Problem. I model a tunable-barrier electron pump whose dot is loaded with N electrons from the source in every cycle. From t = 0 the entrance barrier rises, and electrons tunnel back one at a time, without memory and without re-entry. In the state with n electrons the rate is

Γₙ(t) = (Xₙ/τ) exp(−t/τ), Xₙ = exp(−aV + Dₙ), Dₙ = D₁ + (n − 1)δ,

where V is the gate voltage and τ the decay time of the rates. Capture is complete (t/τ → ∞) before all remaining electrons are ejected into the drain. I represent weak confinement by an assumed step separation δ = 5, and also assume N = 2, a = 200 V⁻¹ and D₁ = 20. The pump frequency is f = 500 MHz. I want the current I(V), the step positions, and the current and error probability where single-electron capture is most likely.

Solution. The variable u = 1 − exp(−t/τ) runs from 0 to 1 and gives Γₙ dt = Xₙ du. The occupation probabilities then obey

dPₙ/du = Xₙ₊₁Pₙ₊₁ − XₙPₙ,

with X₀ = 0 and no state above N. These rates are constant, so the dwell times Tₙ, measured in u, are independent exponential variables with means 1/Xₙ.

At least m electrons survive if Tₘ + Sₘ > 1, where Sₘ sums the dwell times in the states above m. This has probability

Qₘ = exp(−Xₘ) + Prob(1 − Sₘ < Tₘ ≤ 1).

The probability density of Tₘ is at most Xₘ, so the last term is at most Xₘ⟨Sₘ⟩. With r = exp(δ), a geometric series gives Xₘ⟨Sₘ⟩ < 1/(r − 1). For well-separated rates, r ≫ 1, I drop this term. Since ⟨n⟩ = Σₘ Qₘ, summed from 1 to N,

⟨n⟩ ≈ Σₘ exp[−exp(−aV + Dₘ)], I = ef⟨n⟩,

where e is the elementary charge and I the magnitude of the current. Here r = 148 and ef = 80.11 pA.

Term m has slope aXₘ exp(−Xₘ), which peaks at Xₘ = 1. The steps therefore lie at Vₘ = Dₘ/a, that is V₁ = 100 mV and V₂ = 125 mV.

For N = 2, I can also evaluate the dropped term. It vanishes for m = 2, and for m = 1 it is

Δ = ∫₀¹ X₁ exp(−X₁s) exp[−X₂(1 − s)] ds = [exp(−X₁) − exp(−X₂)]/(r − 1).

Hence

P₁ = Q₁ − Q₂ = [r/(r − 1)] [exp(−X₁) − exp(−X₂)].

Setting dP₁/dV = 0 gives X₁ exp(−X₁) = X₂ exp(−X₂), so X₂ − X₁ = δ. The optimum is

X₁ = δ/(r − 1) = 0.0339, V* = (D₁ − ln X₁)/a = 116.9 mV.

There exp(−X₂) = exp(−X₁)/r, and the double-exponential sum gives

⟨n⟩ ≈ (1 + 1/r) exp(−X₁) = 0.9732, I ≈ 78.0 pA.

Restoring Δ = exp(−X₁)/r = 0.00651 raises the current to 78.5 pA.

At V* the single-capture probability is P₁ = exp[−δ/(r − 1)], which depends on δ alone. The model pump thus errs in 3.33% of its cycles: it is empty with probability P₀ = 2.68% and doubly occupied with P₂ = 0.651%. The current falls short of ef by the smaller fraction P₀ − P₂ = 2.03%, because missing and extra electrons partly cancel in the mean.

How flat is the single-electron plateau at such weak confinement? The plot of I(V) for N = 2, δ = 5, a = 200 V⁻¹, D₁ = 20 and f = 500 MHz shows that between the steps at V₁ and V₂ the current keeps rising, and reaches ef only a little beyond V*. The double-exponential sum nearly coincides with the full result, lying below it by less than ef/(r − 1) = 0.543 pA at every voltage.

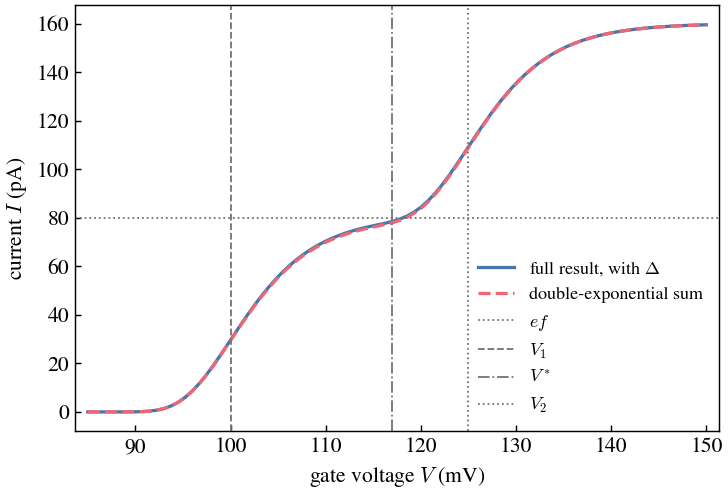

